# Efficiency of transit-time diodes: injection phase and transit angle

**Lecturer:** The diode is a planar gap of length $L$ and area $A$. Its voltage is
$$V(\varphi)=V_{dc}+V_{rf}\sin\varphi,\qquad \varphi=\omega t,\qquad 0<V_{rf}<V_{dc}.$$
Once per period, at phase $p$, a thin sheet of electrons with charge $-Q$ (where $Q>0$) enters at the negative side, $x=0$. It drifts at constant velocity $v$ to the positive side, $x=L$. The transit time is $\tau=L/v$ and the transit angle is $\theta=\omega\tau$, in radians. The gap holds no fixed charge, no carriers are generated inside it, and the entire voltage falls across it. If the injection creates holes too, they are made at $x=0$ and leave there without travelling. Current counts as positive when it enters the positive terminal from the circuit.

## Problem 1: The current of one drifting sheet

**Lecturer:** Find the terminal current while the sheet is at position $s$, with $0<s<L$.

**Student:** Why is there any current before the electrons arrive? The positive contact has not received a single one.

**Solution.**

**Lecturer:** The contact's surface charge changes while the sheet approaches, and the circuit has to supply that change. Let $E_1$ be the field magnitude behind the sheet and $E_2$ the magnitude ahead of it. Both fields point from the positive to the negative side. Gauss's law at the sheet and the voltage condition read
$$E_2-E_1=\frac{Q}{\varepsilon A},\qquad E_1s+E_2(L-s)=V .$$
Solving the pair gives
$$E_1=\frac VL-\frac{Q(L-s)}{\varepsilon AL},\qquad E_2=\frac VL+\frac{Qs}{\varepsilon AL}.$$
The positive contact carries the surface charge $\varepsilon AE_2=CV+Qs/L$, with $C=\varepsilon A/L$. Its time derivative is the terminal current:
$$i=C\frac{dV}{dt}+\frac{Qv}{L}=C\frac{dV}{dt}+\frac Q\tau .$$

**Student:** Then the arrival should add a spike, because the charge $-Q$ lands all at once.

**Lecturer:** Follow the surface charge. Just before arrival it is $CV+Q$. The landing electrons bring $-Q$ and leave $CV$, which is what an empty gap requires. The circuit supplies nothing extra at that instant. At injection $s=0$, so the surface charge is $CV$ there too, and no spike appears at the start either. Each sheet therefore gives a rectangular current pulse of height $Q/\tau$ and duration $\tau$.

## Problem 2: From the current pulse to the efficiency

**Lecturer:** Find the RF power that the diode delivers, averaged over a period, and divide it by the power drawn from the dc supply.

**Student:** The electrons lose potential energy on their way to the positive side. They take that energy from the field, so how can the diode deliver any?

**Solution.**

**Lecturer:** The field exchanges energy with the dc supply and with the RF circuit, and we keep separate accounts for them. The capacitive current is proportional to $\cos\varphi$. Its average is zero, and so is its average product with $V_{dc}+V_{rf}\sin\varphi$. It drops out of both accounts.

The drift current has height $Q/\tau=Q\omega/\theta$ from $\varphi=p$ to $\varphi=p+\theta$. Its average is the direct current
$$I_0=\frac1{2\pi}\int_p^{p+\theta}\frac{Q\omega}{\theta}\,d\varphi=\frac{Q\omega}{2\pi},$$
so the supply gives $P_{dc}=V_{dc}I_0$. The RF power absorbed by the diode is
$$P_{abs}=\frac1{2\pi}\int_p^{p+\theta}V_{rf}\sin\varphi\,\frac{Q\omega}{\theta}\,d\varphi
=V_{rf}I_0\,\frac{\cos p-\cos(p+\theta)}{\theta}.$$
Delivered power is $-P_{abs}$. Hence
$$\boxed{\;\eta=\frac{-P_{abs}}{P_{dc}}=\frac{V_{rf}}{V_{dc}}\,g(p,\theta),\qquad g(p,\theta)=\frac{\cos(p+\theta)-\cos p}{\theta}\;}$$

**Student:** For $\theta>2\pi$ a new sheet enters before the old one has left. Does the formula survive?

**Lecturer:** Yes. The terminal current is linear in the charges, so the pulses add, and each contributes the same integral. There is one pulse per period, which is what the average counts.

**Student:** And my energy objection?

**Lecturer:** Use the identity $\cos(p+\theta)-\cos p=-2\sin(p+\theta/2)\sin(\theta/2)$. It turns the factor into
$$g=-\sin\!\left(p+\frac\theta2\right)\frac{\sin(\theta/2)}{\theta/2},$$
so $|g|\le1$ and $\eta<1$. The electrons take up the total power $V_{dc}I_0(1-\eta)$, which is positive. They do gain energy from the field. When $g>0$, the dc supply pays for that gain and for the RF output as well, because the current flows mostly while the voltage is below its mean.

## Problem 3: The best transit angle at a fixed phase

**Lecturer:** Let $p$ be fixed between $\pi/2$ and $\pi$, ends included. Show that one transit angle gives the largest $g$, and locate it.

**Student:** Why not shrink the gap? The second form contains $\sin(\theta/2)/(\theta/2)$, which is largest at $\theta\to0$.

**Solution.**

**Lecturer:** The other factor matters too. As $\theta\to0$, $g\to-\sin p$. For our phases this is zero or negative, so a vanishing gap delivers no RF power. The drift has to carry the current into the half-period where $\sin\varphi<0$.

Differentiate with respect to $\theta$:
$$\frac{\partial g}{\partial\theta}=\frac{N(\theta)}{\theta^2},\qquad N(\theta)=-\theta\sin(p+\theta)-\cos(p+\theta)+\cos p,$$
$$N(0)=0,\qquad N'(\theta)=-\theta\cos(p+\theta).$$
Follow the exit phase $p+\theta$:

1. Between $p$ and $3\pi/2$ its cosine is negative. $N$ rises from zero and is positive, so $g$ rises.
2. Between $3\pi/2$ and $2\pi$ its cosine is positive. $N$ falls and ends at $\cos p-1<0$. It crosses zero once, at an angle $\theta^*$.

So $g$ rises up to $\theta^*$ and falls from there to $\theta=2\pi-p$.

**Student:** It could rise again later and beat the first peak. You stopped at an exit phase of $2\pi$.

**Lecturer:** Beyond that point $\cos(p+\theta)\le1$, which bounds the factor:
$$g(p,\theta)\le\frac{1-\cos p}{\theta}<\frac{1-\cos p}{2\pi-p}=g(p,2\pi-p)<g(p,\theta^*).$$
No later peak can win. The largest factor thus obeys
$$N(\theta^*)=0,\qquad \frac{3\pi}2<p+\theta^*<2\pi,\qquad g^*=-\sin(p+\theta^*).$$
The last equation is $N(\theta^*)=0$ divided by $\theta^*$.

**Student:** What does $g^*=-\sin(p+\theta^*)$ mean physically?

**Lecturer:** $g$ is the average of $-\sin\varphi$ over the drift. Lengthening the drift a little adds the value at the exit phase to this average. If that value lies above the average, the average rises. If it lies below, the average falls. At the best angle the two are equal.

## Problem 4: The two limiting phases

**Lecturer:** Evaluate the optimum for $p=\pi$, the ideal IMPATT phase, and for $p=\pi/2$, the ideal BARITT phase.

**Student:** Where do those phases come from? So far $p$ is a free number.

**Solution.**

**Lecturer:** They come from two models of the injected current $J_i$. Suppose first that $J_i$ follows the voltage without delay and increases with it. It then peaks with the voltage, at $\pi/2$. This covers injection over a barrier, and tunnelling under the same assumption. Suppose instead that an avalanche multiplies the current at a rate proportional to the RF voltage:
$$\frac{dJ_i}{d\varphi}=k\,J_i\sin\varphi,\qquad k>0.$$
Then $J_i$ grows while $\sin\varphi>0$ and decays while $\sin\varphi<0$, so it peaks at $\pi$. Replacing each peak by a sharp pulse gives the two ideal phases.

For $p=\pi$ the factor is $g=(1-\cos\theta)/\theta$. The condition $N=0$ becomes $\theta\sin\theta=1-\cos\theta$, or
$$\tan\frac\theta2=\theta,\qquad \frac\pi2<\theta<\pi .$$
The root is $\theta^*=$ 2.33 and the factor is $g^*=$ 0.725.

For $p=\pi/2$ the factor is $g=-\sin\theta/\theta$. The condition becomes
$$\tan\theta=\theta,\qquad \pi<\theta<\frac{3\pi}2 .$$
The root is $\theta^*=$ 4.49 and the factor is $g^*=$ 0.217.

**Student:** The second diode has the longer drift and still delivers less. Shouldn't a longer drift collect more?

**Lecturer:** The charge is the same, so a longer drift spreads the same $Q$ over more phase. At $p=\pi/2$ the current first flows through the quarter period from $\pi/2$ to $\pi$, where it absorbs RF energy. The next quarter, from $\pi$ to $3\pi/2$, pays this back. Net output comes from what follows.

## Problem 5: An injection phase in between

**Lecturer:** Take $p=$ 0.75$\,\pi=3\pi/4$. First show that the largest factor increases with $p$ between the two limiting phases. Then find the optimum at $3\pi/4$, and the price of keeping the transit angle that is best for $p=\pi$.

**Student:** Can't I average the two results of Problem 4, since the phase is halfway?

**Solution.**

**Lecturer:** The optimum condition is not linear in $p$, so we solve it at the new phase. The trend comes first. Write $g^*(p)=g(p,\theta^*(p))$. At the optimum $\partial g/\partial\theta=0$, so the shift of $\theta^*$ contributes nothing to the first derivative:
$$\frac{dg^*}{dp}=\frac{\partial g}{\partial p}\bigg|_{\theta^*}=\frac{\sin p-\sin(p+\theta^*)}{\theta^*}>0 .$$
The sign follows because $\sin p\ge0$, while the exit phase lies between $3\pi/2$ and $2\pi$, where the sine is negative. Later injection in this range raises the attainable factor.

At $p=3\pi/4$ the condition is
$$-\theta\sin\!\left(\frac{3\pi}4+\theta\right)-\cos\!\left(\frac{3\pi}4+\theta\right)-\frac1{\sqrt2}=0,\qquad \frac{3\pi}4<\theta<\frac{5\pi}4 .$$
Its root is $\theta^*=$ 3.45, and the factor is $g^*=$ 0.462. The three optima are:

| Injection phase $p$ | Best angle $\theta^*$ (rad) | Largest factor $g^*$ |
|---|---|---|
| $\pi/2$ | 4.49 | 0.217 |
| $3\pi/4$ | 3.45 | 0.462 |
| $\pi$ | 2.33 | 0.725 |

**Student:** Suppose I have a layer already designed for $p=\pi$. Why redesign it?

**Lecturer:** Put its angle, 2.33, into $g(3\pi/4,\theta)$. The factor is 0.293, which is 36.7 % below the optimum for this phase. The reason is visible in the signs. The current absorbs RF energy from $3\pi/4$ to $\pi$ and needs the interval from $\pi$ to $5\pi/4$ to repay it. For $\theta<2\pi$ the second form of $g$ is positive when $\theta>2\pi-2p=\pi/2$. The drift must run well past this break-even angle, and the shorter layer ends too early.

The plot below shows the factor $g(p,\theta)$ against the transit angle, with the injection phase held fixed at $\pi/2$, $3\pi/4$ and $\pi$. The later the injection, the higher the peak and the shorter the angle at which it lies. At the angle that is best for $p=\pi$, 2.33 rad, the curve for $3\pi/4$ is still climbing towards its own peak at 3.45 rad.

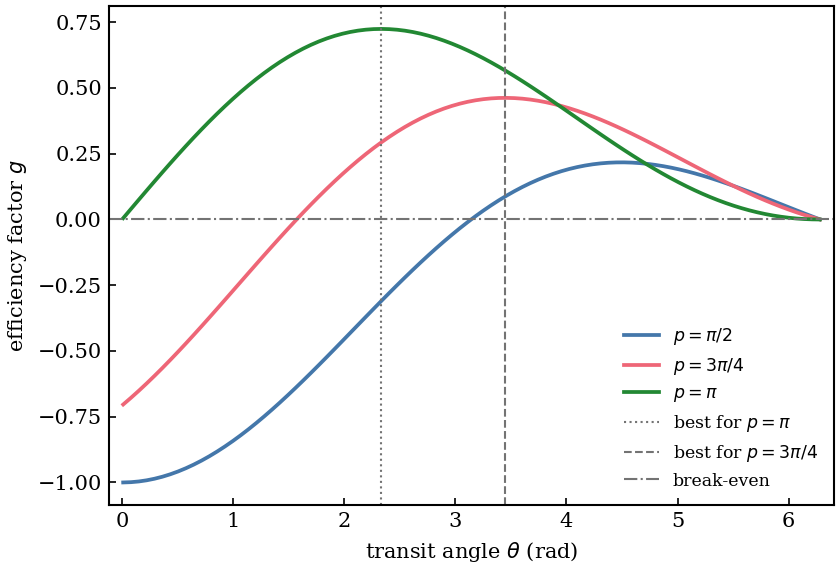

## Problem 6: One pulse or two?

**Student:** I don't accept the single pulse. A mixed diode has a tunnelling part and an avalanche part. If half the charge enters at $\pi/2$ and half at $\pi$, is that the same as all of it at $3\pi/4$?

**Lecturer:** That is the next problem. Find the efficiency factor for the split injection and compare it with the single pulse.

**Solution.**

**Lecturer:** The current is linear in the charge, so the factor is the average of the two separate factors. With the second form of $g$,
$$g_s(\theta)=\frac{g(\pi/2,\theta)+g(\pi,\theta)}2
=-\frac{\sin(\theta/2)}{\theta/2}\cdot\frac{\sin(\pi/2+\theta/2)+\sin(\pi+\theta/2)}2 .$$
The sum of sines equals $2\sin(3\pi/4+\theta/2)\cos(\pi/4)$. Therefore
$$g_s(\theta)=\cos\frac\pi4\;g\!\left(\frac{3\pi}4,\theta\right)=\frac1{\sqrt2}\,g\!\left(\frac{3\pi}4,\theta\right).$$

**Student:** So the best layer is the same, but the output is not?

**Lecturer:** Exactly that. The constant in front does not move the maximum, so $\theta^*$ remains 3.45. The largest factor drops from 0.462 to 0.327. The effective phase of the fundamental is $3\pi/4$ in both cases, but the two half pulses are a quarter period apart and their fundamentals partly cancel. An injection phase alone does not fix the efficiency. The spread of the injected charge enters as well.

## Problem 7: A GaAs diode at 140 GHz

**Lecturer:** Now the application. A mixed tunnelling-avalanche GaAs diode runs at $f=$ 140 GHz, with all its charge injected sharply at $p=3\pi/4$. Its model has these assumed parameters: drift velocity 6 × 10⁶ cm/s, $V_{dc}=$ 8 V, $V_{rf}=$ 4 V and direct current density $J=$ 10 kA/cm². The velocity is assumed constant wherever the field exceeds an assumed 20 kV/cm. For the permittivity we use the static dielectric constant of GaAs, 12.87 at 300 K (compiled value, Rakita 2019). Find the best drift length, the efficiency and the RF power density, and check the premise of constant velocity.

**Student:** Which of these numbers belong to GaAs, and which to the model?

**Solution.**

**Lecturer:** The dielectric constant is the material's. It enters the field check alone. The length and the power rest on assumed parameters and are results of the model.

**Drift length.** From $\theta=\omega L/v$,
$$L=\frac{\theta^*v}{2\pi f}.$$
This gives $L=$ 235 nm and a transit time of 3.92 ps, within a period of 7.14 ps.

**Efficiency.** With the sharp pulse at $3\pi/4$,
$$\eta=\frac{V_{rf}}{V_{dc}}\,g^* ,$$
which is 23.1 %. The RF power density is $\eta JV_{dc}$, or 18.5 kW/cm².

**Student:** You assumed the velocity stays constant. But the voltage swings down, and Problem 1 says the sheet lowers the field behind it. Could the field collapse?

**Lecturer:** We can bound it from below. Since $\theta^*<2\pi$, one sheet at most is in the gap. Its charge per area is $Q/A=J/f$. The lowest possible voltage is $V_{dc}-V_{rf}$, and the field reduction behind the sheet is at most $Q/(\varepsilon A)$. Hence everywhere in the gap
$$E\ge\frac{V_{dc}-V_{rf}}{L}-\frac{J}{\varepsilon f}.$$
The first term is 170 kV/cm and the second is 62.7 kV/cm. The bound is 107 kV/cm, above the assumed threshold of 20 kV/cm. The premise of constant velocity is consistent with the chosen voltages and current.

**Student:** And if the charge is split as in Problem 6, or if I keep the layer designed for $p=\pi$?

**Lecturer:** Both cases follow from factors we already have, at the same voltages, velocity and frequency:

| Injection | Drift length (nm) | Efficiency (%) |
|---|---|---|
| sharp pulse at $3\pi/4$, best length | 235 | 23.1 |
| half at $\pi/2$, half at $\pi$, best length | 235 | 16.4 |
| sharp pulse at $3\pi/4$, length for $p=\pi$ | 159 | 14.6 |

For this model diode, at the given velocity and frequency, the injection phase sets the best drift length. Compared with the sharp pulse at $3\pi/4$ and its best length, a wrong length and an equal split of the charge between $\pi/2$ and $\pi$ both lower the efficiency.